# Inferring the mirror index of a dimerised chain

## 1. The chain and the data

A model polyacetylene chain has one real orbital on each carbon site and two sites, $A_n$ and $B_n$, in cell $n$. The orbitals are orthonormal, the electrons do not interact, there is one electron per site, and the temperature is zero. Spin enters as a twofold degeneracy. Four parameters are unknown:

- the site energy $\varepsilon$, the same on $A$ and $B$;
- the hopping element $-t_1$ inside a cell, between $A_n$ and $B_n$;
- the hopping element $-t_2$ between $B_n$ and $A_{n+1}$;
- the hopping element $-t_3$ between second neighbours.

Take $t_1,t_2>0$ and set the cell length to 1. With Pauli matrices acting on $(A,B)$, the Bloch Hamiltonian and its bands are

$$H(k)=(\varepsilon-2t_3\cos k)-(t_1+t_2\cos k)\,\sigma_x-t_2\sin k\,\sigma_y ,$$

$$E_\pm(k)=\varepsilon-2t_3\cos k\pm w(k),\qquad w=\sqrt{t_1^2+t_2^2+2t_1t_2\cos k}.$$

The following values are made for the exercise and stand for the rounded output of a calculation on the chain. The last is the bond order inside a cell, $P=\sum_{\rm spin}\mathrm{Re}\,\langle c^\dagger_{A_n}c_{B_n}\rangle$, where $c^\dagger$ and $c$ create and remove an electron.

| Quantity | Value |
|---|---|
| $E_1=E_-(0)$ | −9.83 eV |
| $E_2=E_+(0)$ | 0.29 eV |
| $E_3=E_-(\pi)$ | −4.57 eV |
| $E_4=E_+(\pi)$ | −3.13 eV |
| $P$ | 0.42 |

The errors are independent and Gaussian, with standard deviations $u_E$ = 0.04 eV for each energy and $u_P$ = 0.01 for the bond order. The problem is to find the four parameters, their uncertainties and the topological index of the chain.

> **Predict.** Which of time reversal, reflection and chiral symmetry survive when $t_3\neq0$?

Time reversal is complex conjugation, $T=K$, with $T^2=+1$ and $H(k)^*=H(-k)$. Reflection through the midpoint of $A_0B_0$ exchanges $A_n$ with $B_{-n}$. It acts as $R=\sigma_x$, with $R^2=1$ and $RH(k)R=H(-k)$, and it commutes with $T$. Both survive.

A chiral symmetry would pair the levels about one fixed energy at every $k$. Since $E_++E_-=2\varepsilon-4t_3\cos k$, a nonzero $t_3$ excludes it. A particle–hole symmetry is then excluded too, because its product with $T$ would be chiral. The chain belongs to class AI, with a reflection added.

## 2. What a reflection does to the classification

Consider translation-invariant Dirac Hamiltonians in $d$ dimensions,

$$H=\sum_{j=1}^{d}k_j\gamma_j+m\gamma_0 ,$$

whose Hermitian matrices $\gamma$ anticommute and square to 1. Two insulators count as equivalent if one deforms into the other with the gap and the symmetries intact, the addition of trivial bands being allowed. Phases then correspond to connected components of the space of allowed mass matrices $\gamma_0$.

We use the Clifford extension theorem, which holds in the limit of large matrices. Given $p$ anticommuting real generators of square $-1$ and $q$ of square $+1$, the choices of one further generator of square $-1$ form the classifying space $\mathcal R_{p-q+2}$. Given $n$ complex generators, the choices of one more form $\mathcal C_n$. By Bott periodicity the indices count modulo 8 and modulo 2. The components are labelled by $\mathbb Z$ for $\mathcal C_0$, by the trivial group 0 for $\mathcal C_1$, and for $\mathcal R_n$ as follows.

| $n$ | 0 | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|---|
| $\pi_0(\mathcal R_n)$ | $\mathbb Z$ | $\mathbb Z_2$ | $\mathbb Z_2$ | 0 | $\mathbb Z$ | 0 | 0 | 0 |

First leave out the reflection. Class A has no time reversal, so its generators are the $d$ matrices $\gamma_j$, and its space is $\mathcal C_d=\mathcal C_{-d}$.

In classes AI ($T^2=+1$) and AII ($T^2=-1$), the condition $TH(\mathbf k)T^{-1}=H(-\mathbf k)$ makes $T$ anticommute with each $\gamma_j$ and commute with $\gamma_0$. Regard multiplication by $i$ as a real operator $J$, with $J^2=-1$ and $TJ=-JT$. Then $T$, $TJ$ and the $\gamma_j$ anticommute with one another, and $(TJ)^2=T^2$. The mass supplies the further generator $J\gamma_0$, of square $-1$. Thus $(p,q)=(0,d+2)$ in AI and $(2,d)$ in AII. The space is $\mathcal R_{s-d}$, with $s=0$ for AI and $s=4$ for AII.

Now add a unitary reflection with $R^2=1$ that reverses $k_x$. It anticommutes with $\gamma_x$ and commutes with the other $\gamma$ matrices, including $\gamma_0$.

> **Predict.** Which product containing $R$ anticommutes with every $\gamma$, and what is its square?

Take $G=\gamma_xR$. Moving $\gamma_x$ through $G$ gives a minus sign from $R$, and moving any other $\gamma$ through it gives a minus sign from $\gamma_x$. Its square is $G^2=-\gamma_x^2R^2=-1$. Since $R=\gamma_xG$, requiring the mass to anticommute with $G$ is equivalent to imposing the reflection.

In class A the number of generators rises by one, giving $\mathcal C_{d+1}=\mathcal C_{1-d}$. The group is $\mathbb Z$ in odd $d$ and trivial in even $d$.

> **Predict.** Let $TR=\eta RT$ with $\eta=\pm1$. Does the real index move up or down?

Since $T$ anticommutes with $\gamma_x$, we have $TG=-\eta\,GT$.

- For $\eta=+1$, $G$ anticommutes with $T$ and $TJ$. It is a new generator of square $-1$, so $p$ rises by one.
- For $\eta=-1$, $G$ commutes with $T$, and $JG$ is the product that anticommutes with $T$ and $TJ$. Its square is $+1$, so $q$ rises by one.

The result is

$$\boxed{\;\mathcal R_{s-d}\;\longrightarrow\;\mathcal R_{s-d+\eta}\;}$$

| Class with reflection | Space | $d=1$ | $d=2$ | $d=3$ |
|---|---|---|---|---|
| A | $\mathcal C_{1-d}$ | $\mathbb Z$ | 0 | $\mathbb Z$ |
| AI, $\eta=+1$ | $\mathcal R_{1-d}$ | $\mathbb Z$ | 0 | 0 |
| AI, $\eta=-1$ | $\mathcal R_{-1-d}$ | 0 | 0 | $\mathbb Z$ |
| AII, $\eta=+1$ | $\mathcal R_{5-d}$ | $\mathbb Z$ | 0 | $\mathbb Z_2$ |
| AII, $\eta=-1$ | $\mathcal R_{3-d}$ | $\mathbb Z_2$ | $\mathbb Z_2$ | $\mathbb Z$ |

A mirror $M$ acting on spin 1/2 has $M^2=-1$ and commutes with $T$. The operator of square 1 is $R=iM$, which anticommutes with the antiunitary $T$. Spinful mirror insulators of class AII therefore take the last row, with $\mathbb Z_2$ in $d=2$ and $\mathbb Z$ in $d=3$.

Our chain has $s=0$, $d=1$ and $\eta=+1$. The reflection changes its space from $\mathcal R_7$, with a single phase, to $\mathcal R_0$, with an integer index.

## 3. What the integer counts

Put $k=\pi+\kappa$ and expand to first order in $\kappa$:

$$H=(\varepsilon+2t_3)+t_2\kappa\,\sigma_y+(t_2-t_1)\,\sigma_x .$$

The term proportional to the identity leaves the eigenvectors unchanged. The rest has Dirac form, with $\gamma_x=\sigma_y$, $\gamma_0=\sigma_x$ and $m=t_2-t_1$.

For several copies of the chain, a mass term that commutes with $R$ and anticommutes with $\gamma_x$ has the form $\sigma_x\otimes Q$. Time reversal makes $Q$ real and symmetric, and the gap makes it invertible. The number of negative eigenvalues of $Q$ cannot change while the gap stays open. Even states have $\sigma_x=+1$, so this number is the count $n_+(\pi)$ of occupied even states at $k=\pi$, per spin.

Parity is also defined at $k=0$, and we take as the index

$$\nu=n_+(0)-n_+(\pi).$$

At $k=0$ the coefficient of $\sigma_x$ is $-(t_1+t_2)$, so the lower state is even. At $k=\pi$ the coefficient is $m$, so the lower state is odd for $m>0$. Hence

$$\nu=0\ \text{ for } t_1>t_2,\qquad \nu=1\ \text{ for } t_1<t_2 .$$

Indices add when chains are combined. They refer to the cell declared in section 1, since shifting the cell by one site exchanges $t_1$ and $t_2$.

> **Predict.** Do the two cases stay distinct if $A$ and $B$ may have different site energies?

They do not. A term $\Delta\sigma_z$ respects $T$, breaks $R$ and replaces $w$ by $\sqrt{w^2+\Delta^2}$. One can switch on $\Delta$, exchange $t_1$ and $t_2$ continuously and switch off $\Delta$ without the bands touching. This realises the single phase of $\mathcal R_7$.

## 4. Inverting the energies

> **Predict.** Four energies are given and four parameters are unknown. Do the energies determine $\nu$?

They do not, because $w(k)$ is symmetric in $t_1$ and $t_2$. Write $t_>$ and $t_<$ for the larger and the smaller of the two. Then

$$E_{1,2}=\varepsilon-2t_3\mp(t_>+t_<),\qquad E_{3,4}=\varepsilon+2t_3\mp(t_>-t_<).$$

Sums and differences give

$$\begin{pmatrix}\varepsilon\\ t_3\\ t_>\\ t_<\end{pmatrix}=L\begin{pmatrix}E_1\\E_2\\E_3\\E_4\end{pmatrix},\qquad L=\frac18\begin{pmatrix}2&2&2&2\\-1&-1&1&1\\-2&2&-2&2\\-2&2&2&-2\end{pmatrix}.$$

> **Predict.** Each parameter uses all four energies. Are the parameter errors correlated?

Errors $\delta\mathbf E$ produce parameter errors $L\,\delta\mathbf E$. Their covariance matrix is

$$L\,\langle\delta\mathbf E\,\delta\mathbf E^{\mathsf T}\rangle\,L^{\mathsf T}=u_E^2\,LL^{\mathsf T}=u_E^2\,\mathrm{diag}\left(\tfrac14,\tfrac1{16},\tfrac14,\tfrac14\right).$$

The rows of $L$ are orthogonal, so the errors are uncorrelated. The standard deviation is $u_E/4$ for $t_3$ and $u_t=u_E/2$ for each of the other three parameters.

| Parameter | Estimate (eV) | Standard deviation (eV) |
|---|---|---|
| $\varepsilon$ | -4.31 | 0.02 |
| $t_3$ | 0.23 | 0.01 |
| $t_>$ | 2.89 | 0.02 |
| $t_<$ | 2.17 | 0.02 |

The estimate of $t_3$ lies 23 standard deviations from zero, so the data reject chiral symmetry. A common offset in all four energies would shift $\varepsilon$ and nothing else, since the last three rows of $L$ each sum to zero.

To check that the chain is an insulator, differentiate the bands:

$$\frac{dE_\pm}{d(\cos k)}=-2t_3\pm\frac{t_1t_2}{w}.$$

Because $w\le t_1+t_2$, the lower band rises and the upper band falls all the way from $k=0$ to $\pi$ if $t_1t_2/(t_1+t_2)>2|t_3|$. The two sides are 1.24 eV and 0.46 eV, so the condition holds. The lower band is full, and the gap lies at $k=\pi$ with width $2|m|$.

## 5. The bond order decides

With two spins per state, $P$ is the zone average of $\langle\sigma_x\rangle$ in the lower band. That expectation value is $(t_1+t_2\cos k)/w$. In terms of $r=t_1/t_2$,

$$P(r)=\frac1\pi\int_0^\pi\frac{r+\cos k}{\sqrt{1+r^2+2r\cos k}}\,dk .$$

> **Predict.** Which value of $P$ separates $\nu=0$ from $\nu=1$?

At $r=1$ the integrand is $\cos(k/2)$, so $P(1)=2/\pi$. For $r\ne1$,

$$P'(r)=\frac1\pi\int_0^\pi\frac{\sin^2k}{(1+r^2+2r\cos k)^{3/2}}\,dk>0 .$$

The continuous function $P(r)$ is therefore strictly increasing, and $\nu=1$ is equivalent to $P<2/\pi$. The datum lies 21.7 standard deviations below this threshold of 0.637, which selects $\nu=1$.

The energies also predict $P$ for each assignment of $t_>$ and $t_<$, which tests the model. To first order, errors $\delta\mathbf t=(\delta t_1,\delta t_2)$ change the prediction by $\mathbf g\cdot\delta\mathbf t$, where the chain rule gives

$$\mathbf g=P'(r)\left(\frac1{t_2},\,-\frac{t_1}{t_2^2}\right).$$

The datum $P_{\rm data}$ and the prediction have independent errors. The residual $\rho=P_{\rm data}-P(r)$ therefore has variance

$$V=u_P^2+u_t^2\,\mathbf g\cdot\mathbf g .$$

| Assignment | $\nu$ | $r$ | $P(r)$ | $\sqrt V$ | $\rho/\sqrt V$ |
|---|---|---|---|---|---|
| $t_1=t_<$ | 1 | 0.751 | 0.410 | 0.012 | 0.86 |
| $t_1=t_>$ | 0 | 1.33 | 0.839 | 0.011 | −38 |

The first assignment agrees with the datum within one standard deviation. The second misses it by more than thirty.

The plot below shows $P(r)$ together with the datum $P$ = 0.42 and the two ratios that the energies allow. The curve rises steadily and passes the threshold $2/\pi$ at $r=1$, where the gap closes and the index changes. It meets the datum only once, close to the ratio $r$ = 0.751 of the $\nu=1$ assignment, while at $r$ = 1.33, the ratio for $\nu=0$, it has already reached 0.839.

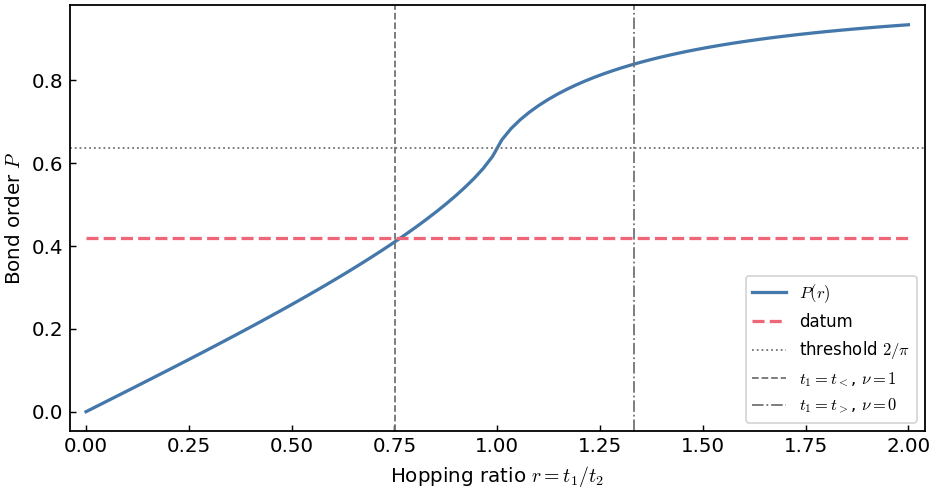

## 6. Using all five data

> **Predict.** Which parameters does the bond order sharpen, and do their errors stay uncorrelated?

Neither $\varepsilon$ nor $t_3$ enters $P$, and their errors are uncorrelated with those of $t_1$ and $t_2$, so both keep their values. For shifts $\delta\mathbf t$ away from the $\nu=1$ solution, with $P$ linearised, the best estimate minimises

$$\chi^2=\frac{\delta\mathbf t\cdot\delta\mathbf t}{u_t^2}+\frac{(\rho-\mathbf g\cdot\delta\mathbf t)^2}{u_P^2}.$$

A vanishing gradient requires $\delta\mathbf t/u_t^2=\mathbf g\,(\rho-\mathbf g\cdot\delta\mathbf t)/u_P^2$, so $\delta\mathbf t$ is parallel to $\mathbf g$. The covariance $\Sigma$ is the inverse of half the Hessian of $\chi^2$. Solving for both gives

$$\delta\mathbf t=\frac{u_t^2\rho}{V}\,\mathbf g,\qquad \Sigma=\left(\frac{\mathbb 1}{u_t^2}+\frac{\mathbf g\mathbf g^{\mathsf T}}{u_P^2}\right)^{-1}=u_t^2\,\mathbb 1-\frac{u_t^4}{V}\,\mathbf g\mathbf g^{\mathsf T}.$$

The final hoppings are $t_1$ = 2.177 ± 0.018 eV and $t_2$ = 2.885 ± 0.019 eV. The components of $\mathbf g$ have opposite signs, so the two errors are now positively correlated, with coefficient 0.14.

The Dirac mass $m=t_2-t_1$ has variance

$$u_m^2=\Sigma_{11}+\Sigma_{22}-2\Sigma_{12}=2u_t^2-\frac{u_t^4}{V}\,(g_2-g_1)^2 .$$

This gives $m$ = 0.708 ± 0.025 eV and a gap of 1.42 ± 0.05 eV.

The mass is positive, so the model chain has $\nu=1$. A chain of isolated $A_nB_n$ dimers has an even lower state at both $k=0$ and $k=\pi$, and hence $\nu=0$. Although the inferred chain has no chiral symmetry, it cannot be deformed into those dimers without closing the gap or breaking the reflection.